# Equivalent oxide stress time of a decaying voltage pulse

A voltage pulse across a gate oxide starts at a peak $V_0$ and decays as $V_0e^{-t/\tau}$. If the time to breakdown follows a power law in voltage with exponent $n$, and if damage adds linearly, the complete pulse consumes the same oxide life as the constant voltage $V_0$ applied for the time $\tau/n$. The derivation below starts from a rate law for damage, obtains the linear addition from it, and then evaluates the pulse.

## 1. Premises and conventions

The symbol $V(t)\ge 0$ denotes the magnitude of the voltage across the oxide itself. It differs from the gate voltage by whatever drops elsewhere in the stack. The polarity, the oxide temperature, the oxide thickness and the gate area are fixed throughout. Time $t$ is counted from the start of the pulse, and $\tau$ is the time in which the voltage falls by the factor $e$.

**Premise 1: power law.** A fresh oxide under a constant voltage $V>0$ breaks down after the time

$$t_{\rm BD}(V)=B\,V^{-n},\qquad B>0,\quad n>0. \tag{1}$$

The exponent $n$ is a pure number, and $B$ has the unit of time multiplied by voltage to the power $n$. If the breakdown time is $t_r$ at a reference voltage $V_r$, then $B=t_rV_r^{\,n}$, and equation (1) takes the form

$$t_{\rm BD}(V)=t_r\left(\frac{V}{V_r}\right)^{-n}. \tag{2}$$

Here the powers act on a ratio of voltages, so no unit with the exponent $n$ remains.

**Premise 2: separable damage rate.** One variable $x$ describes the state of the oxide. It is zero in the fresh oxide and reaches $x_c$ at breakdown. Between these values it grows according to

$$\frac{dx}{dt}=g\big(V(t)\big)\,h(x), \tag{3}$$

where $h$ is continuous and positive on $0\le x\le x_c$, and $g(V)$ is positive for $V>0$ with $g(0)=0$. The rate follows the instantaneous voltage, and there is no recovery.

## 2. Linear addition of damage

The growth of $x$ under constant voltage need not be linear in time, because $h$ may vary with $x$. A change of variable removes this dependence. Define

$$H=\int_0^{x_c}\frac{dx'}{h(x')},\qquad D(x)=\frac1H\int_0^{x}\frac{dx'}{h(x')}. \tag{4}$$

The integral $H$ is finite and positive, since $h$ is continuous and positive on a closed interval. The quantity $D$ rises steadily with $x$, from $D=0$ in the fresh oxide to $D=1$ at breakdown. The chain rule and equation (3) give

$$\frac{dD}{dt}=\frac{1}{H\,h(x)}\frac{dx}{dt}=\frac{g(V(t))}{H}. \tag{5}$$

The state variable has cancelled from the right-hand side. Under a constant voltage $V$, equation (5) makes $D$ grow at a constant rate and reach 1 after the time $H/g(V)$. This time is $t_{\rm BD}(V)$ by definition, so $g(V)/H=1/t_{\rm BD}(V)$. Inserting this and equation (1) into equation (5) yields

$$\frac{dD}{dt}=\frac{1}{t_{\rm BD}(V(t))}=\frac{V(t)^n}{B}. \tag{6}$$

At $V=0$ both sides vanish, in agreement with $g(0)=0$. The increase of $D$ during any stress that the oxide survives is therefore

$$\Delta D=\frac1B\int V(t)^n\,dt. \tag{7}$$

This is the linear damage rule: each interval $dt$ contributes the fraction $dt/t_{\rm BD}$ of the life. The increment does not depend on the value of $D$ at the start of the stress. It also does not depend on the order in which the voltages occur, because the integral adds the same contributions in any order.

## 3. Equivalent time of an arbitrary pulse

The equivalent stress time $t_{\rm eq}(V_a)$ is defined as the duration for which a constant voltage $V_a>0$ must be applied to produce the same $\Delta D$ as the pulse. By equation (7) the constant stress produces $V_a^{\,n}t_{\rm eq}/B$. Equating the two increments gives

$$\frac{V_a^{\,n}}{B}\,t_{\rm eq}(V_a)=\frac1B\int V(t)^n\,dt .$$

The factor $B$ cancels, and the result is

$$t_{\rm eq}(V_a)=\int\left(\frac{V(t)}{V_a}\right)^n dt. \tag{8}$$

The equivalent time thus depends on the pulse shape and on $n$, but not on the absolute lifetime of the oxide. It does depend on the voltage to which it refers. For a second reference $V_b$, equation (8) gives

$$t_{\rm eq}(V_b)=\left(\frac{V_a}{V_b}\right)^n t_{\rm eq}(V_a). \tag{9}$$

An equivalent time is therefore complete when its reference voltage is stated with it.

## 4. The exponential pulse

Let the voltage jump from zero to $V_0$ at $t=0$ and then decay:

$$V(t)=V_0e^{-t/\tau},\qquad t\ge0. \tag{10}$$

The peak is chosen as the reference, $V_a=V_0$. The integrand of equation (8) becomes

$$\left(\frac{V(t)}{V_0}\right)^n=\left(e^{-t/\tau}\right)^n=e^{-nt/\tau}.$$

The damage rate is again an exponential, with the decay time $\tau/n$ in place of $\tau$. Up to a time $T$ the equivalent time is

$$t_{\rm eq}(V_0;T)=\int_0^T e^{-nt/\tau}dt=\frac{\tau}{n}\left(1-e^{-nT/\tau}\right). \tag{11}$$

Since $n/\tau>0$, the exponential on the right vanishes as $T\to\infty$. The complete pulse has

$$\boxed{\,t_{\rm eq}(V_0)=\frac{\tau}{n}\,} \tag{12}$$

Multiplication by the constant damage rate at the peak, $1/t_{\rm BD}(V_0)$, gives the fraction of life consumed by one complete pulse:

$$s\equiv\frac{\tau}{n\,t_{\rm BD}(V_0)}=\frac{\tau V_0^{\,n}}{nB}. \tag{13}$$

For a pulse during which the oxide breaks down, $s$ is the value that the integral would reach if equation (6) were continued beyond $D=1$. Section 6 uses it in this sense.

The same result follows from sorting the pulse by voltage instead of time. Equation (10) gives $dV/dt=-V/\tau$, so the voltage spends the time $\tau\,dV/V$ in an interval of width $dV$. Weighting this time with the damage rate relative to the peak gives

$$t_{\rm eq}(V_0)=\int_0^{V_0}\left(\frac{V}{V_0}\right)^n\frac{\tau}{V}\,dV
=\frac{\tau}{V_0^{\,n}}\int_0^{V_0}V^{n-1}dV=\frac{\tau}{n}. \tag{14}$$

The last integral converges at its lower end because $n>0$.

## 5. Times and voltages at which the damage arises

Dividing equation (11) by equation (12) gives the fraction $\varphi$ of the pulse damage that has been produced by the time $T$:

$$\varphi=1-e^{-nT/\tau}=1-\left(\frac{V(T)}{V_0}\right)^n. \tag{15}$$

Solving for the time and for the voltage at that time gives

$$T_\varphi=-\frac{\tau}{n}\ln(1-\varphi),\qquad V_\varphi=V_0(1-\varphi)^{1/n}. \tag{16}$$

Equation (15) also shows how far down in voltage the power law is needed. Suppose that equation (1) holds for $V\ge V_1$, with $V_1<V_0$, and that below $V_1$ the true damage rate lies between zero and $V^n/B$. The part of the pulse above $V_1$ contributes $(\tau/n)[1-(V_1/V_0)^n]$. The part below contributes at least zero and at most $(\tau/n)(V_1/V_0)^n$. Hence

$$\frac{\tau}{n}\left[1-\left(\frac{V_1}{V_0}\right)^n\right]\le t_{\rm eq}(V_0)\le\frac{\tau}{n}. \tag{17}$$

The power law below $V_1$ can therefore change the equivalent time by at most the fraction $(V_1/V_0)^n$ of $\tau/n$.

## 6. Breakdown during the pulse

For an oxide that is fresh at $t=0$, equations (11) and (13) give

$$D(t)=s\left(1-e^{-nt/\tau}\right) \tag{18}$$

as long as $D<1$. If $s\le1$, the right-hand side stays below 1 at every finite time, and the oxide survives. If $s>1$, breakdown occurs when $D=1$. Solving $e^{-nt_b/\tau}=1-1/s$ gives the breakdown time

$$t_b=-\frac{\tau}{n}\ln\left(1-\frac1s\right),\qquad s>1. \tag{19}$$

The inequality $-\ln(1-y)>y$ for $0<y<1$, applied with $y=1/s$, shows that $t_b>\tau/(ns)=t_{\rm BD}(V_0)$. The decaying pulse takes longer to break the oxide than the constant peak voltage, as it must when the damage rate falls with time.

The limit of survival is $s=1$. By equation (13) it corresponds to the critical peak

$$V_c=\left(\frac{nB}{\tau}\right)^{1/n}=V_0\,s^{-1/n}, \tag{20}$$

where the second form converts the value of $s$ at any peak $V_0$ into the critical peak at the same $\tau$. A rectangular pulse of duration $\tau$ reaches $D=1$ at its end when its height is $(B/\tau)^{1/n}$. The critical peak of the exponential pulse is larger than this height by the factor $n^{1/n}$ when $n>1$.

An oxide that has already consumed the fraction $D_0<1$ has the fraction $1-D_0$ left. Its condition for survival is $s\le1-D_0$, and its critical peak is $V_c(1-D_0)^{1/n}$.

## 7. Sensitivity to the pulse and to the exponent

Taking the logarithm of equation (13) at fixed $B$ and $n$ gives

$$\frac{\partial\ln s}{\partial\ln\tau}=1,\qquad \frac{\partial\ln s}{\partial\ln V_0}=n. \tag{21}$$

For $n>1$, a small relative change of the peak changes the damage $n$ times as much as the same relative change of the decay time. A doubling of the damage requires a doubling of $\tau$, or an increase of $V_0$ by the factor $2^{1/n}$.

The dependence on $n$ needs a statement of what is held fixed. At fixed reference point $(V_r,t_r)$, equations (2) and (13) give

$$s=\frac{\tau}{n\,t_r}\left(\frac{V_0}{V_r}\right)^n,\qquad
\frac{\partial\ln s}{\partial n}=\ln\frac{V_0}{V_r}-\frac1n. \tag{22}$$

The term $-1/n$ comes from the shorter equivalent time, and the logarithm comes from the extrapolation of the lifetime from $V_r$ to $V_0$. When $n\ln(V_0/V_r)>1$, a larger exponent increases the damage although it shortens $t_{\rm eq}(V_0)$.

## 8. Several pulses and a scattered lifetime

**Several pulses.** Let pulses with peaks $V_i$ and decay times $\tau_i$ follow one another. Each is cut off to zero before the next one begins. By equation (11), the damage of each is smaller than that of its complete decay, so the sum obeys

$$D<\sum_i\frac{\tau_i}{n\,t_{\rm BD}(V_i)}. \tag{23}$$

For $N$ equal pulses the right-hand side is $Ns$. A fresh oxide therefore survives at least

$$N_s=\left\lfloor\frac1s\right\rfloor \tag{24}$$

such pulses, where the brackets denote the largest integer that does not exceed $1/s$.

**Scattered lifetime.** Consider a population of fresh oxides with a common exponent $n$ and a value of $B$ that varies from one oxide to another with a continuous distribution. Let $F_V(t)$ be the fraction that has broken down after the time $t$ at constant voltage $V$. A complete pulse breaks those oxides for which $s>1$, that is, those with $t_{\rm BD}(V_0)<\tau/n$. The failed fraction is

$$P_{\rm pulse}=F_{V_0}\!\left(\frac{\tau}{n}\right). \tag{25}$$

The equivalence thus carries over from a single oxide to the population, because $B$ cancels in equation (8) for each member. If the breakdown times at $V_0$ follow a Weibull distribution with scale $\eta$ and shape $\beta$, equation (25) becomes

$$P_{\rm pulse}=1-\exp\left[-\left(\frac{\tau}{n\eta}\right)^{\beta}\right]. \tag{26}$$

## 9. Finite rise and voltage offset

**Finite rise.** Let the voltage first rise linearly from zero to $V_0$ in the time $\theta$ and then decay as before. Equation (8) adds the contribution of the rise:

$$t_{\rm eq}(V_0)=\int_0^\theta\left(\frac t\theta\right)^n dt+\frac{\tau}{n}=\frac{\theta}{n+1}+\frac{\tau}{n}. \tag{27}$$

**Voltage offset.** Suppose now that the gate voltage, not the oxide voltage, decays exponentially, and that the two differ by a constant $\Delta>0$. With the peak oxide voltage again called $V_0$,

$$V(t)=(V_0+\Delta)e^{-t/\tau}-\Delta \tag{28}$$

until $V$ reaches zero, after which the damage rate is taken as zero. Let $u=V/V_0$ and $\delta=\Delta/V_0$. Equation (28) gives $du/dt=-(u+\delta)/\tau$, and equation (8) becomes

$$t_{\rm eq}(V_0)=\tau\int_0^1\frac{u^n}{u+\delta}\,du. \tag{29}$$

For $0<u<1$ two inequalities hold: $1/(u+\delta)>1/(1+\delta)$ and $u/(u+\delta)<1/(1+\delta)$. The first bounds the integrand from below by $u^n/(1+\delta)$, the second from above by $u^{n-1}/(1+\delta)$. Integration yields

$$\frac{\tau}{(n+1)(1+\delta)}<t_{\rm eq}(V_0)<\frac{\tau}{n(1+\delta)}. \tag{30}$$

The offset shortens the equivalent time at a given peak oxide voltage, because the oxide voltage then falls faster than the gate voltage in relative terms. For $\delta\to0$ equation (29) returns to $\tau/n$.

## 10. Numerical illustration: aluminium oxide gate on GaN

A model aluminium oxide gate on GaN receives a pulse with decay time $\tau=$ 100 ns and peak oxide voltage $V_0=$ 22 V. The oxide voltage rises instantly and decays exponentially to zero. The lifetime parameters are assumed: the exponent is $n=$ 40, and the breakdown time is $t_r=$ 1 s at $V_r=$ 16 V. All results below belong to this model oxide.

Equation (12) gives the equivalent time at the peak voltage,

$t_{\rm eq}(V_0)=\tau/n=$ 2.50 ns.

Equation (2) gives the breakdown time under the constant peak voltage,

$t_{\rm BD}(V_0)=t_r(V_0/V_r)^{-n}=$ 2940 ns.

Their ratio is the fraction of life consumed by one pulse,

$s=t_{\rm eq}(V_0)/t_{\rm BD}(V_0)=$ 8.51 × 10⁻⁴.

Since $s<1$, the fresh oxide survives the pulse. By equation (24) it survives at least 1174 such pulses, and by equation (20) the critical peak for a single pulse is $V_c=$ 26.3 V.

Equation (16) locates the damage within the pulse. The fraction $\varphi=$ 0.9 of it has arisen by $T_\varphi=$ 5.76 ns, when the oxide voltage has fallen to $V_\varphi=$ 20.8 V.

The slow fall of the oxide voltage, relative to its peak, is compared with the fast rise of the damage fraction $\varphi$ for $\tau=$ 100 ns and $n=$ 40. At the vertical line, where $\varphi=$ 0.9, the voltage is still 0.944 of its peak value. The later part of the decay adds little damage.

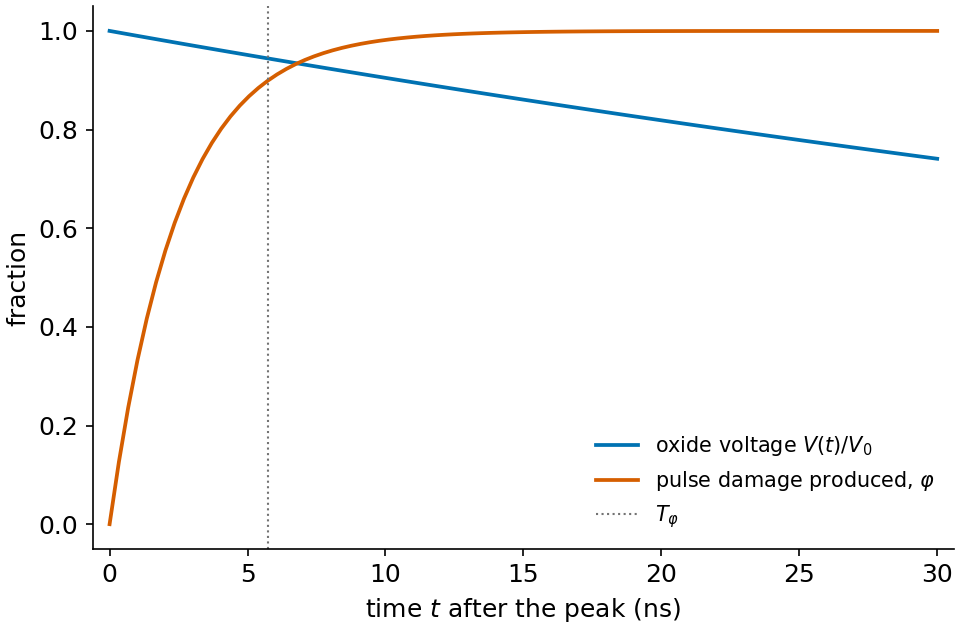

If instead the gate voltage decays exponentially and exceeds the oxide voltage by an assumed constant $\Delta=$ 1 V, the same peak oxide voltage requires a peak gate voltage of 23 V. Equation (29) then gives $t_{\rm eq}(V_0)=$ 2.39 ns, which lies between the bounds 2.33 ns and 2.39 ns of equation (30).

For the pulse of oxide voltage specified first, the decay of 100 ns thus consumes the same life of the model oxide as 2.50 ns at a constant 22 V.